# Correlation length of a dipole-coupled magnetic wire

A row of bistable magnets can carry a bit: the first magnet is set, and each further magnet aligns itself to its neighbour through the dipole field. In thermal equilibrium some links are wrongly aligned. For a link energy of $\pm J$ and $K = J/(k_B T)$, the correlation between input and output after $N$ links has magnitude $\tanh^N K$. The derivation below gives this law, the resulting bit error and the longest wire that meets an error target.

## Premises and conventions

**States.** The wire has $N+1$ identical magnets, numbered $0$ to $N$, with centres a distance $a$ apart. Magnet $0$ is the input and magnet $N$ the output. Each magnet has two stable directions, described by $s_i = +1$ or $s_i = -1$. Its moment is $s_i m$ along a fixed easy axis.

**No bias.** There is no external field, and the two states of an isolated magnet have equal free energy. They therefore carry equal statistical weight before coupling is included.

**Coupling.** Two point dipoles $\mathbf m_1$ and $\mathbf m_2$, separated by a distance $r$ along the unit vector $\hat{\mathbf r}$, have the energy

$$U = \frac{\mu_0}{4\pi r^3}\left[\mathbf m_1\cdot\mathbf m_2 - 3(\mathbf m_1\cdot\hat{\mathbf r})(\mathbf m_2\cdot\hat{\mathbf r})\right].$$

Two geometries are of interest for neighbours at $r = a$:

- Easy axis perpendicular to the wire: the second term vanishes, so $U = +\dfrac{\mu_0 m^2}{4\pi a^3}\,s_i s_{i+1}$. Antiparallel neighbours have the lower energy.
- Easy axis along the wire: the bracket equals $(1-3)m^2 s_i s_{i+1}$, so $U = -\dfrac{\mu_0 m^2}{2\pi a^3}\,s_i s_{i+1}$. Parallel neighbours have the lower energy.

Both cases have the form

$$U = -\eta J s_i s_{i+1}, \qquad J > 0,$$

with $\eta = -1$ for the perpendicular axis and $\eta = +1$ for the axis along the wire. A correctly aligned link has energy $-J$ and a wrongly aligned link $+J$. The energy cost of a fault is thus twice $J$.

**Nearest neighbours.** The model keeps the coupling between adjacent magnets and sets all other pair energies to zero. By the $r^{-3}$ law, the coupling strength that this premise removes between second neighbours is $J/8$.

**Equilibrium.** The wire is in thermal equilibrium at temperature $T$, so a configuration of energy $E$ has a probability proportional to $e^{-E/(k_B T)}$. The input may be free or held in a chosen state. If it is held, the holding mechanism acts on magnet $0$ alone.

## Step 1: describe the wire by its links

For each link $i = 1, \dots, N$ define

$$t_i = \eta\, s_{i-1}s_i .$$

This variable is $+1$ for a correct link and $-1$ for a fault. The energy of the whole wire becomes

$$E = -J\sum_{i=1}^{N} t_i .$$

The description by $(s_0, t_1, \dots, t_N)$ is equivalent to the one by $(s_0, s_1, \dots, s_N)$. Since $\eta^2 = 1$ and $s_{i-1}^2 = 1$, the definition can be inverted step by step:

$$s_i = \eta\, t_i\, s_{i-1}.$$

Every choice of $s_0$ and of the $N$ link variables therefore belongs to one configuration of the magnets, and conversely. A sum over all magnet states may be replaced by a sum over $s_0$ and all link states.

## Step 2: the links are independent

With $K = J/(k_B T)$ the Boltzmann weight is a product:

$$e^{-E/(k_B T)} = \prod_{i=1}^{N} e^{K t_i}.$$

Each factor contains one link variable, and $s_0$ does not appear. The partition function of a wire with a free input is

$$Z = \sum_{s_0=\pm1}\ \prod_{i=1}^{N}\left(\sum_{t_i=\pm1} e^{K t_i}\right) = 2\,(2\cosh K)^N .$$

The leading factor counts the two states of the input. Holding the input removes this factor and leaves the link probabilities unchanged.

Because the weight factorises, the links are statistically independent. The probability that a given link is faulty is

$$q = \frac{e^{-K}}{e^{K}+e^{-K}},$$

and the mean of its link variable is

$$\langle t_i\rangle = \frac{e^{K}-e^{-K}}{e^{K}+e^{-K}} = \tanh K = 1-2q .$$

## Step 3: correlation between input and output

Multiply the products of neighbouring states along the wire. Every interior state occurs twice, and its square is 1, so

$$s_0 s_N = \prod_{i=1}^{N} s_{i-1}s_i = \eta^N\prod_{i=1}^{N} t_i .$$

The last equality uses $s_{i-1}s_i = \eta t_i$. The mean of a product of independent variables is the product of their means. Hence

$$\boxed{\;C_N \equiv \langle s_0 s_N\rangle = \eta^N\tanh^N K\;}$$

For antiparallel coupling the sign alternates from magnet to magnet. This is the intended inversion at each link. The loss of information is contained in the magnitude $|C_N| = \tanh^N K$.

If the input is held at $s_0$, the same link average gives a mean output of $\langle s_N\rangle = s_0 C_N$. If the input is free, its two states are equally likely and $\langle s_N\rangle = 0$, while the correlation $C_N$ remains.

The result also holds for a magnet inside a longer wire. Links beyond magnet $N$ contribute factors $2\cosh K$ to both the numerator and the denominator of the average, and these factors cancel. The correlation at a tap thus depends on the number of links between the input and that tap.

## Step 4: probability of a wrong output bit

The correct output for the input $s_0$ is $\eta^N s_0$, the state reached when every link is correct. Define

$$u = \eta^N s_0 s_N = \prod_{i=1}^{N} t_i .$$

A correct output has $u = +1$ and a wrong output has $u = -1$. With the error probability $P_N$,

$$\langle u\rangle = (1-P_N) - P_N = 1-2P_N .$$

Step 3 gives $\langle u\rangle = \tanh^N K$, and therefore

$$\boxed{\;P_N = \frac{1-\tanh^N K}{2}\;}$$

Counting faults gives the same answer. Two faults cancel each other at the output, so the output is wrong when the number of faults is odd:

$$P_N = \sum_{n\ \text{odd}}\binom{N}{n}q^n(1-q)^{N-n} = \frac{[(1-q)+q]^N-[(1-q)-q]^N}{2} = \frac{1-(1-2q)^N}{2}.$$

The difference of the two binomial expansions removes the even terms and doubles the odd ones. Inserting $1-2q = \tanh K$ returns the boxed formula.

Two consequences follow:

- Bernoulli's inequality, $(1-2q)^N \ge 1-2Nq$ for $N \ge 1$ and $0 \le 2q \le 1$, gives $P_N \le Nq$. The number of links times the fault probability is an upper bound on the error.
- At any finite $K$, $\tanh K < 1$. As $N\to\infty$ the error tends to $1/2$, and the output then carries no information about the input.

## Step 5: the correlation length

Write the decay of the correlation as an exponential, $|C_N| = e^{-N/\xi}$, where $\xi$ is measured in links. Comparison with $\tanh^N K$ gives

$$\boxed{\;\xi = -\frac{1}{\ln\tanh K} = \frac{1}{\ln\coth K}\;}$$

The corresponding distance along the wire is $\ell = a\xi$.

A simpler estimate with proven bounds follows from $x = e^{-K}/e^{K}$. Dividing the numerator and denominator of $\coth K$ by $e^K$ yields

$$\ln\coth K = \ln\frac{1+x}{1-x} = 2\,\mathrm{artanh}\,x, \qquad \mathrm{artanh}\,x = x+\frac{x^3}{3}+\frac{x^5}{5}+\dots$$

For $0<x<1$ this series is larger than its first term $x$. It is smaller than $x+x^3+x^5+\dots = x/(1-x^2)$. Taking reciprocals reverses the inequalities:

$$\frac{1-x^2}{2x} < \xi < \frac{1}{2x}, \qquad\text{that is,}\qquad 2\sinh K\cosh K < \xi < \frac{(e^{K})^2}{2}.$$

The two bounds differ by $x/2$. The correlation length therefore grows with the exponential of the energy cost of a fault divided by $k_B T$.

## Step 6: wire length for an error target

Let the permitted error be $\varepsilon$, with $0<\varepsilon<1/2$. The condition $P_N\le\varepsilon$ means $e^{-N/\xi}\ge 1-2\varepsilon$. Taking logarithms and multiplying by $-\xi$, which reverses the inequality, gives

$$N \le N_{\max}(\varepsilon) = -\xi\ln(1-2\varepsilon).$$

The permitted number of links is the largest whole number that satisfies this condition.

## Step 7: effect of temperature

Suppose the coupling is designed for the value $K_d$ at temperature $T_d$. Since $J\propto m^2/a^3$, at fixed pitch

$$K(T) = K_d\,\frac{T_d}{T}\left[\frac{m(T)}{m(T_d)}\right]^2 .$$

If the moment does not change with temperature, this reduces to $K = K_d T_d/T$. To find the sensitivity of the correlation length, differentiate $\xi = 1/\ln\coth K$. The derivative of $\ln\coth K$ is $-1/(\sinh K\cosh K)$, so

$$\frac{d\xi}{dK} = \frac{\xi^2}{\sinh K\cosh K}.$$

At constant moment $d\ln K = -d\ln T$, and therefore

$$\frac{d\ln\xi}{d\ln T} = -\frac{K\xi}{\sinh K\cosh K} .$$

Step 5 gives $\xi>2\sinh K\cosh K$. To first order, the ratio of the relative shortening of the correlation length to the relative rise in temperature thus exceeds twice $K$.

## Numerical illustration: a CoFeB chain at 400 K

Consider a model chain of CoFeB magnets with easy axes perpendicular to the wire, so that $\eta=-1$. It is designed for $J = K_dk_BT_d$ with $K_d =$ 4 at $T_d =$ 300 K, which gives $J =$ 103 meV. The pitch is assumed to be 100 nm, and the moment is assumed to be the same at both temperatures. These are parameters of the model and not measured properties of CoFeB.

The perpendicular dipole formula fixes the moment that each magnet needs:

$$m = \sqrt{\frac{4\pi a^3J}{\mu_0}} .$$

Its value is 1.39 × 10⁶ Bohr magnetons.

At 400 K the reduced coupling is $K = K_dT_d/T =$ 3. The table compares the two temperatures for a wire of 20 links and an error target of $\varepsilon =$ 0.01.

| Quantity | 300 K | 400 K |
|---|---:|---:|
| Reduced coupling $K$ | 4 | 3 |
| Fault probability per link $q$ | 3.35 × 10⁻⁴ | 0.00247 |
| Correlation length $\xi$ in links | 1490 | 202 |
| Correlation length $\ell=a\xi$ in µm | 149 | 20.2 |
| Output error $P_N$ of the wire | 0.00666 | 0.0472 |
| Permitted number of links | 30 | 4 |

The wire meets the target at the design temperature and misses it at 400 K. Heating divides the correlation length by 7.39, although the coupling energy $J$ is unchanged. To keep the error within the target at 400 K, the equilibrium wire may have at most 4 links.

The plot below shows the output error $P_N$ against the number of links at 300 K and 400 K, with the coupling energy $J$ held at its design value. Both curves first rise almost in proportion to $N$ and then level off at 1/2, where the output carries no information about the input. At 400 K the curve crosses the error target before the wire reaches 20 links, while at 300 K it does so only beyond that length.

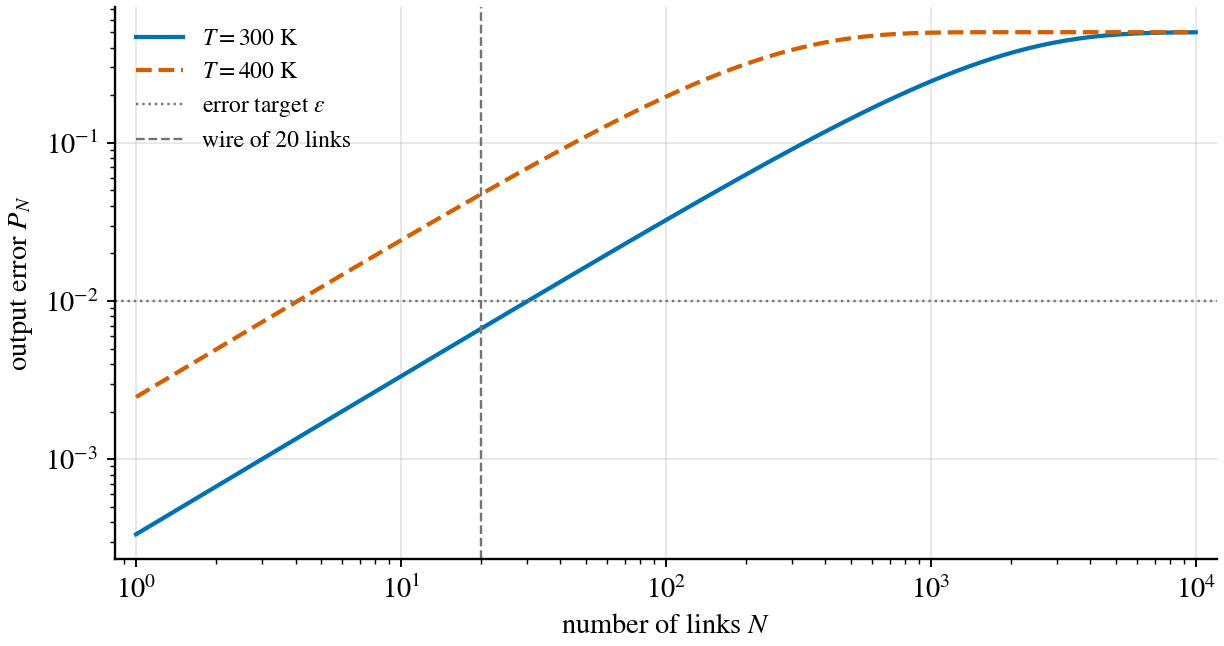

